In a short silicon transistor, the field rises exponentially toward the drain over a length $l$. The local formula, which applies the uniform-field result at each point, then overestimates how far the electrons heat above the lattice. Two corrections lower the temperature rise at the field peak. Nonlocality, set by the energy relaxation length $\lambda$, lowers it relative to the local formula. Heat conduction within the electron gas, set by a length $L$, lowers what is left. The model keeps $L$ constant and ends the field abruptly at its peak. The silicon points use rough inputs for a quarter-micron device.

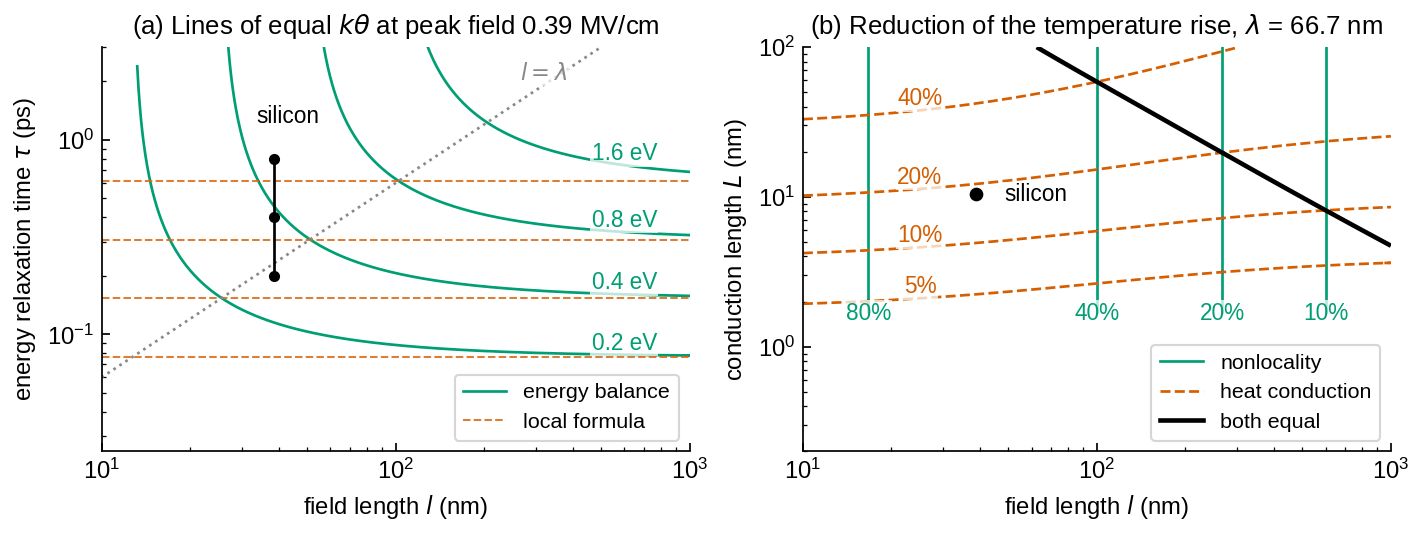

**Question.** Start at the silicon point in panel (b) and stretch the field length at fixed $L$ and $\lambda$, until nonlocality costs only 10%. What has happened to the conduction correction?

**A.** It has shrunk in proportion to nonlocality and is now below 5%.

**B.** It is unchanged, because $L$ is unchanged.

**C.** It has shrunk only modestly and is now the larger of the two.

**D.** It has grown above 20%, because the heated region is longer.

**Answer: C.** Move horizontally from the point to the last teal line. Just before reaching it you cross the black line, where the two corrections are equal, and you end slightly above the 10% dashed curve.

The corrections respond differently because a gentle rise removes only one of their causes. Electrons now have time to pass their energy to the lattice as the field grows, so nonlocality fades; in panel (a) the solid curves settle onto the local lines at the right. But the field still stops abruptly at the peak, and heat still conducts into the field-free drain.

The model gives the limits. With $R=\sqrt{1+4L/\lambda}\approx1.28$ for $L=10.5$ nm, the conduction loss runs from $1-1/R\approx22\%$ for a very steep rise to $(R-1)/(2R)\approx11\%$ for a very gentle one. Over the same range of $l$, nonlocality goes from nearly 100% to zero. It therefore dominates at the silicon point, while conduction sets the remaining error in long fields.

**Why the others fail**

- **A:** At the 10% teal line, a conduction loss below 5% requires $L$ below about 3.5 nm, a third of the value held fixed here.
- **B:** The dashed curves climb to the right, so a horizontal path moves toward smaller percentages. The loss depends on $l$ as well as $L$, because a steeper rise makes a sharper temperature peak, which conduction flattens more.
- **D:** The path starts below the 20% curve, and that curve rises away from it. Exceeding 20% at the end would take $L$ above roughly 24 nm.